# Cluster structure of spherical-top J manifolds

Within one manifold of angular momentum $J$, let an octahedral spherical top have the Hamiltonian $H=E_J+tT$, where $E_J$ and $t$ are constants and

$$T=J_x^4+J_y^4+J_z^4-\tfrac35X^2+\tfrac15X,\qquad X=J(J+1).\tag{1}$$

**Result.** Put $L=J+\tfrac12$. For $J\gg1$, $T/L^4$ becomes a function of the direction of $\mathbf J$ with the values $2/5$, $-1/10$ and $-4/15$ on the fourfold, twofold and threefold axes. With tunnelling between equivalent contours of this function left out, the eigenvalues above $-1/10$ form 6-fold clusters and those below form 8-fold clusters.

The 6-fold clusters belong to six spherical squares, whose inscribed cones have a half-angle of 35.3° about the fourfold axes. The 8-fold clusters belong to eight spherical triangles, whose inscribed cones have a half-angle of 19.5° about the threefold axes. Each cluster carries a projection $K=J,J-1,\dots$ on its axis, which fixes its species:

| Axis | $K$ | Species |
|---|---|---|
| $C_4$ | 0 mod 4 | $A_1+E+F_1$ |
| $C_4$ | odd | $F_1+F_2$ |
| $C_4$ | 2 mod 4 | $A_2+E+F_2$ |
| $C_3$ | 0 mod 3 | $A_1+A_2+F_1+F_2$ |
| $C_3$ | ±1 mod 3 | $E+F_1+F_2$ |

**Conventions.** Angular momenta are in units of $\hbar$, $J$ is an integer, and energies are wavenumbers. The body-fixed axes $x,y,z$ are the fourfold axes. The body-fixed components are taken with reversed sign, so that $[J_x,J_y]=iJ_z$; this leaves (1) unchanged. The matrix elements of $J_\pm=J_x\pm iJ_y$ are real and non-negative. Species refer to the rotation group $O$, with these characters $\chi_\Gamma$:

| $\Gamma$ | $1$ | $8C_3$ | $3C_4^2$ | $6C_4$ | $6C_2$ |
|---|---|---|---|---|---|
| $A_1$ | 1 | 1 | 1 | 1 | 1 |
| $A_2$ | 1 | 1 | 1 | −1 | −1 |
| $E$ | 2 | −1 | 2 | 0 | 0 |
| $F_1$ | 3 | 0 | −1 | 1 | −1 |
| $F_2$ | 3 | 0 | −1 | −1 | 1 |

## Problem 1. The rank-4 operator

Show that $T$ is, up to a factor, the one octahedral invariant among the tensors of ranks 1 to 4. Show that, in the eigenstates $|K\rangle$ of $J_z$, it is the symmetric matrix with the elements

$$d_K=\langle K|T|K\rangle=\tfrac{7}{4}K^4-\left(\tfrac{3}{2}X-\tfrac{5}{4}\right)K^2+\tfrac{3}{20}X^2-\tfrac{3}{10}X,\tag{2}$$

$$b_K=\langle K+4|T|K\rangle=\tfrac18\sqrt{a_Ka_{K+1}a_{K+2}a_{K+3}},\qquad a_K=X-K(K+1).\tag{3}$$

**Solution.** On tensors of rank $k$, a rotation through $\omega$ has the character $\chi_k(\omega)=\sin[(k+\tfrac12)\omega]/\sin(\omega/2)$. The number of invariants is the average of this character over $O$,

$$\tfrac1{24}\left[2k+1+8\chi_k(2\pi/3)+9\chi_k(\pi)+6\chi_k(\pi/2)\right],$$

which is 0, 0, 0, 1 for $k=1,2,3,4$. The invariant sum $J_x^4+J_y^4+J_z^4$ contains ranks up to 4, so it is a scalar plus the rank-4 invariant. Tensors of nonzero rank are traceless, so the scalar is the mean eigenvalue,

$$\frac3{2J+1}\sum_{K=-J}^{J}K^4=\tfrac35X^2-\tfrac15X.$$

Subtracting it gives (1).

In $J_x^4+J_y^4=\tfrac1{16}[(J_++J_-)^4+(J_+-J_-)^4]$ the terms with an odd number of factors $J_-$ cancel. There remain $\tfrac18(J_+^4+J_-^4)$ and one eighth of the six orderings of two $J_+$ and two $J_-$. Since $\langle K+1|J_+|K\rangle=\sqrt{a_K}$, the first part gives (3). The six orderings are diagonal and sum to

$$a_Ka_{K+1}+a_{K-1}a_{K-2}+(a_K+a_{K-1})^2=6(X-K^2)^2-4X+10K^2.$$

Dividing by 8, adding $K^4$ and subtracting the scalar gives (2).

## Problem 2. The energy surface

Replace $\mathbf J$ by $L\mathbf n$, with a unit vector $\mathbf n=(x,y,z)$, and keep the terms of order $L^4$. Show that the resulting surface

$$f(\mathbf n)=x^4+y^4+z^4-\tfrac35$$

has 6 maxima, 12 saddles and 8 minima, with the values stated above. Show also that, for quantisation along any direction $\mathbf n$,

$$\langle K|T|K\rangle_{\mathbf n}=\tfrac52f(\mathbf n)\,d_K.\tag{4}$$

**Solution.** With a Lagrange multiplier $\mu$, a stationary point obeys $4x^3=2\mu x$, and likewise for $y$ and $z$. All nonzero components therefore have the same square. If there are $m$ of them, that square is $1/m$ and $f=1/m-3/5$. For $m=1,2,3$ this gives the 6 fourfold directions with $f=2/5$, the 12 twofold directions with $f=-1/10$ and the 8 threefold directions with $f=-4/15$.

Three non-negative numbers of sum 1 have a sum of squares between $1/3$ and 1. Hence the fourfold directions are maxima and the threefold directions are minima. Tilting $(1,1,0)/\sqrt2$ by an angle $u$ changes $f$ by $\tfrac12\sin^22u$ within the $xy$ plane, and by $-\sin^2u+\tfrac32\sin^4u$ towards $z$. The signs are opposite for small $u$, so the twofold directions are saddles.

The polynomial $x^4+y^4+z^4-\tfrac35(x^2+y^2+z^2)^2$ has zero Laplacian, so $f$ is a combination of spherical harmonics $Y_{4q}$. The operator $T$ is the corresponding combination of rank-4 tensor components. With $\mathbf n$ as polar axis, the components with $q\ne0$ have no diagonal elements, and the harmonics with $q\ne0$ vanish at the pole. The diagonal elements are thus proportional to $f(\mathbf n)$. The $z$ axis, where $f=2/5$, fixes the constant in (4).

## Problem 3. The separatrix

Show that the contour $f=-1/10$ divides the sphere into six squares and eight triangles. Find their inscribed cones and their solid angles.

**Solution.** On the unit sphere, multiplying out the right side verifies

$$f+\tfrac1{10}=-\tfrac12(x+y+z)(-x+y+z)(x-y+z)(x+y-z).$$

The contour through the saddles, called the separatrix, therefore consists of four great circles, each perpendicular to a threefold axis. The maximum on $+z$ lies in the square $z>|x|+|y|$. The minimum on $(1,1,1)/\sqrt3$ lies in the triangle in which each coordinate is smaller than the sum of the other two. The rotations of $O$ generate the remaining squares and triangles.

The sine of the angle between a direction and a great circle is the modulus of its scalar product with the unit normal of the circle. With the normal $(1,1,-1)/\sqrt3$, the two centres give the half-angles of the inscribed cones:

$$\sin\theta_4=\frac1{\sqrt3},\qquad\sin\theta_3=\frac13.\tag{5}$$

These are $\theta_4=$ 35.3° and $\theta_3=$ 19.5°. The regions reach beyond their cones to the corners at the saddles, which lie 45° from a fourfold axis and 35.3° from a threefold axis.

The inward unit normals of adjacent sides have the scalar product $1/3$ in a square and $-1/3$ in a triangle. With $\gamma=\arccos(1/3)$, the interior angles are therefore $\pi-\gamma$ and $\gamma$. Girard's theorem equates the solid angle to the spherical excess:

$$\Omega_4=2\pi-4\gamma,\qquad\Omega_3=3\gamma-\pi.\tag{6}$$

The values are 1.36 sr and 0.551 sr, and $6\Omega_4+8\Omega_3=4\pi$.

## Problem 4. Number and position of the clusters

Take $J\gg1$, use the Bohr–Sommerfeld rule and leave out tunnelling. Show that the levels form 6-fold and 8-fold clusters, and that the number of clusters belonging to the $p$-fold axes is

$$N_p=\left\lfloor\frac{L\Omega_p}{2\pi}+\frac12\right\rfloor,\qquad p=4,3.\tag{7}$$

Give their positions to first order.

**Solution.** The classical motion conserves the energy and the length of $\mathbf J$, so $\mathbf n$ runs along a contour of $f$. Each square or triangle contains one stationary point, and its contours are nested closed curves around that point. A contour with $f>-1/10$ is one of six congruent copies, and a contour with $f<-1/10$ is one of eight. Each copy carries a state of the same energy, which gives the two cluster sizes.

Take polar angles $\theta,\phi$ about the axis of the region. The variables $\phi$ and $L\cos\theta$ are canonically conjugate, so a contour enclosing the solid angle $\Omega$ encloses the phase-space area $L\Omega$. The whole sphere has the area $2\pi(2J+1)$, or $2\pi$ for each state. The Bohr–Sommerfeld rule reads

$$L\Omega=2\pi\left(n+\tfrac12\right),\qquad n=0,1,2,\dots$$

Counting the values of $n$ with $\Omega<\Omega_p$ gives (7). For large $J$ the 6-fold clusters thus hold the fraction $6\Omega_4/4\pi=$ 0.649 of the states, and the 8-fold clusters hold 0.351.

The projection of $\mathbf J$ on the axis, averaged over $\phi$, is an integer:

$$K=\frac1{2\pi}\oint L\cos\theta\,d\phi=L\left(1-\frac\Omega{2\pi}\right)=J-n.\tag{8}$$

First order here means keeping the diagonal of $T$ for quantisation along the cluster's own axis. By (4), the eigenvalue $\lambda$ of $T$ is then

$$\lambda\approx d_K\quad(C_4),\qquad\lambda\approx-\tfrac23d_K\quad(C_3).\tag{9}$$

## Problem 5. Species by induction

Show that a cluster contains the species listed in the result.

**Solution.** By (8), the phase $\int L\cos\theta\,d\phi$ of the semiclassical wave function advances by $2\pi K$ around the contour. The contour consists of $p$ congruent arcs, so the advance along one arc is $2\pi K/p$. A rotation through $2\pi/p$ about the axis therefore multiplies the localised state by $e^{-2\pi iK/p}$. This is a one-dimensional representation of the cyclic subgroup $C_p$.

The other rotations of $O$ carry the state to its copies, $24/p$ in all. The cluster thus spans the representation of $O$ induced from that of $C_p$. By Frobenius reciprocity, a species $\Gamma$ occurs in it as often as the one-dimensional representation occurs in $\Gamma$ restricted to $C_p$. The multiplicities are

$$m_\Gamma^{(4)}=\tfrac14\left[\chi_\Gamma(1)+2\chi_\Gamma(C_4)\cos\frac{\pi K}2+(-1)^K\chi_\Gamma(C_4^2)\right],$$

$$m_\Gamma^{(3)}=\tfrac13\left[\chi_\Gamma(1)+2\chi_\Gamma(C_3)\cos\frac{2\pi K}3\right].$$

In the order $A_1,A_2,E,F_1,F_2$, the first formula gives $(1,0,1,1,0)$ for $K\equiv0$, $(0,0,0,1,1)$ for odd $K$ and $(0,1,1,0,1)$ for $K\equiv2$ modulo 4. The second gives $(1,1,0,1,1)$ for $K\equiv0$ and $(0,0,1,1,1)$ for $K\equiv\pm1$ modulo 3. These are the five rows of the result. Tunnelling commutes with the rotations of $O$, so it can split a cluster into these species but leaves them unchanged.

## Problem 6. From levels to lines

Consider a model molecule XY₆ with these premises:

- The six ligand nuclei are identical and have spin 1/2. The central nucleus has no spin.
- The lower vibronic state is totally symmetric, and its rotational levels within one $J$ are equally populated.
- The upper state has one quantum of a triply degenerate mode, with vibrational angular momentum $l=1$. The dipole moment is proportional to the displacement vector $\mathbf q$ of this mode.
- The rotor angular momentum $R$ and $l$ couple to the total $J'$. Coriolis interaction separates the manifolds $(J',R)$, and mixing between them is left out.
- Each manifold is split by a rank-4 interaction, and the frequency factor in the intensity is taken as constant across it.

Show that the components of the line P($J$) lie at

$$\tilde\nu=\tilde\nu_P+\Delta t\,\lambda,\qquad\Delta t=t'-t'',\tag{10}$$

where $\tilde\nu_P$ is the unsplit position and $t'$, $t''$ are the upper and lower tensor constants. Find the relative intensities of the clusters.

**Solution.** In space-fixed components, $\mathbf q$ acts on the vibration and leaves the rotor function unchanged. It conserves $R$ and the body-fixed projection $K$, with a matrix element independent of $K$. The lower state has $R=J$, so P($J$) leads to $J'=J-1$, $R=J$.

By the Wigner–Eckart theorem and Problem 1, the rank-4 interaction acts on $K$ in this upper manifold as $t'T$. Both manifolds therefore have the same eigenvectors in $K$. Each lower level connects to its own counterpart, with a common strength per state, which gives (10).

The intensity of a component is then proportional to its number of states allowed by the Pauli principle. The five classes of $O$ permute the ligands in 6, 2, 4, 3 and 3 cycles, so the spin functions have the characters $2^6,2^2,2^4,2^3,2^3$. The classes $C_4$ and $C_2$ are odd permutations, so the total function must have the species $A_2$. The number of times $A_2$ occurs in the product of $\Gamma$ with the spin functions is

$$g_\Gamma=\tfrac1{24}\left[2^6\chi_\Gamma(1)+8\cdot2^2\chi_\Gamma(C_3)+3\cdot2^4\chi_\Gamma(C_4^2)-6\cdot2^3\chi_\Gamma(C_4)-6\cdot2^3\chi_\Gamma(C_2)\right].$$

This gives the weights 2, 10, 8, 6, 6 for $A_1,A_2,E,F_1,F_2$. Summed over a cluster, they give 16, 12 and 24 for the three 6-fold types, and 24 and 20 for the two 8-fold types, in the order of the result.

## Problem 7. A model of the ν₄ P(88) manifold of SF₆

Represent SF₆ and its $\nu_4$ mode by the model of Problem 6, with $J=$ 88 and an assumed constant $\Delta t=$ 1 × 10⁻⁸ cm⁻¹. Find the clusters, their species, positions and weights, and compare them with the eigenvalues of $T$. All results are those of the model.

**Solution.** The ratio $L\Omega_p/2\pi$ is 19.15 for $p=4$ and 7.76 for $p=3$. By (7) there are 19 six-fold clusters, with $K$ from 88 to 70, and 8 eight-fold clusters, with $K$ from 88 to 81. The solid angles $2\pi(1-\cos\theta_p)$ of the inscribed cones would give 16 and 5, so the count requires the corners of the regions.

The five cluster types occur 5, 9, 5, 3 and 5 times, which makes 178 states, whereas the manifold has 177. Its characters $\chi_J$ on the five classes are 177, 0, 1, 1, 1. They reduce to

8 $A_1$ + 7 $A_2$ + 15 $E$ + 22 $F_1$ + 22 $F_2$.

The clusters reproduce this content with one $A_2$ in excess.

To diagonalise $T$, use $|0\rangle$ and the combinations $(|K\rangle\pm|-K\rangle)/\sqrt2$ with even $K>0$ along $z$. For even $J$, the sign is the eigenvalue of the half-turn about $x$. This half-turn leaves $A_1$, $A_2$ and $E$ unchanged and reverses the even-$K$ component of $F_1$ and $F_2$. Equations (2) and (3) then give four tridiagonal blocks:

- $K\equiv0$ mod 4, sign $+$: species $A_1$ and $E$, with $b_0$ replaced by $\sqrt2\,b_0$.
- $K\equiv0$ mod 4, sign $-$: species $F_1$.
- $K\equiv2$ mod 4, sign $+$: species $A_2$ and $E$, with $d_2$ replaced by $d_2+b_{-2}$.
- $K\equiv2$ mod 4, sign $-$: species $F_2$, with $d_2$ replaced by $d_2-b_{-2}$.

The $E$ levels are those common to the two blocks of sign $+$. Levels are assigned to clusters by counting inward from both ends of each block, following the induced species.

The table gives offsets $\tilde\nu-\tilde\nu_P$ from (10) for selected clusters, in cm⁻¹. The first-order value comes from (9). The centre is the mean over the six or eight states from the diagonalisation, and the spread is the distance between their extremes.

| Axis | $K$ | Species | Weight | First order | Centre | Spread |
|---|---|---|---|---|---|---|
| $C_4$ | 88 | $A_1+E+F_1$ | 16 | 0.2318 | 0.2318 | < 1 × 10⁻¹² |
| $C_4$ | 87 | $F_1+F_2$ | 12 | 0.2054 | 0.2054 | < 1 × 10⁻¹² |
| $C_4$ | 86 | $A_2+E+F_2$ | 24 | 0.1805 | 0.1805 | < 1 × 10⁻¹² |
| $C_4$ | 80 | $A_1+E+F_1$ | 16 | 0.0570 | 0.0572 | 3.0 × 10⁻¹⁰ |
| $C_4$ | 72 | $A_1+E+F_1$ | 16 | -0.0467 | -0.0437 | 4.8 × 10⁻⁴ |
| $C_3$ | 82 | $E+F_1+F_2$ | 20 | -0.0622 | -0.0715 | 0.0011 |
| $C_3$ | 84 | $A_1+A_2+F_1+F_2$ | 24 | -0.0896 | -0.0935 | 5.9 × 10⁻⁵ |
| $C_3$ | 87 | $A_1+A_2+F_1+F_2$ | 24 | -0.1370 | -0.1374 | 2.0 × 10⁻⁸ |
| $C_3$ | 88 | $E+F_1+F_2$ | 20 | -0.1545 | -0.1546 | 2.7 × 10⁻¹⁰ |

The tabulated spreads grow from both ends towards the separatrix, whose offset is $-\Delta t\,L^4/10=$ -0.0613 cm⁻¹. A single $A_2$ level, at -0.0603 cm⁻¹, lies between the $F_2$ levels of the innermost 6-fold and the innermost 8-fold cluster. Both clusters count it, which accounts for the excess $A_2$.

How far inward does the first-order formula (9) hold? The figure compares it with the centres of all clusters from the diagonalisation, plotted against $K$ for $J=$ 88 and $\Delta t=$ 1 × 10⁻⁸ cm⁻¹. The centres follow the curves near $K=J$ and depart from them towards the separatrix, where the 6-fold series ends at $K=$ 70 and the 8-fold series at $K=$ 81; beyond these values the curves describe no clusters.

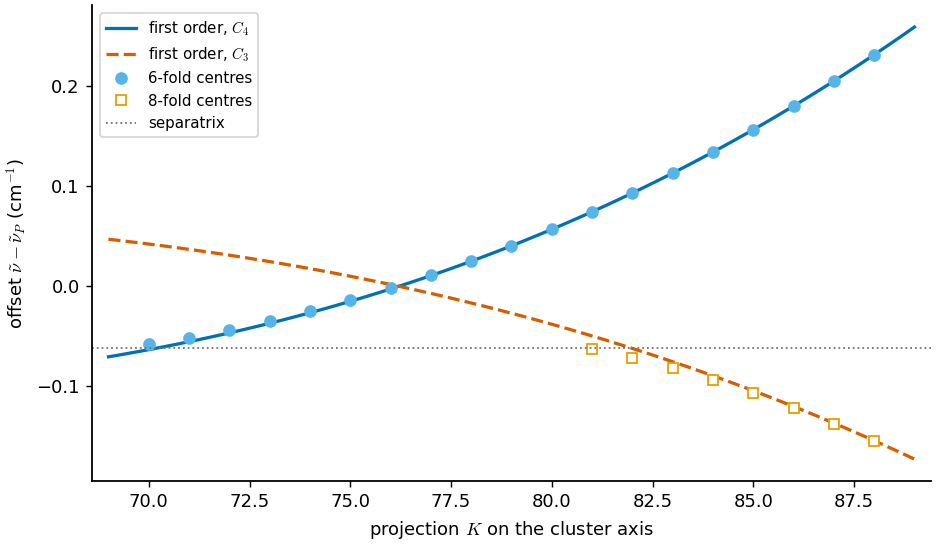

The model manifold spans 0.386 cm⁻¹. The distances of its two ends from $\tilde\nu_P$ have the ratio 1.499, against $3/2$ from (9). From the high-wavenumber end inward, the 6-fold clusters repeat the weights 16, 12, 24, 12. From the low-wavenumber end inward, the 8-fold clusters repeat the weights 20, 24, 20. By (10), reversing the sign of $\Delta t$ mirrors this pattern about $\tilde\nu_P$.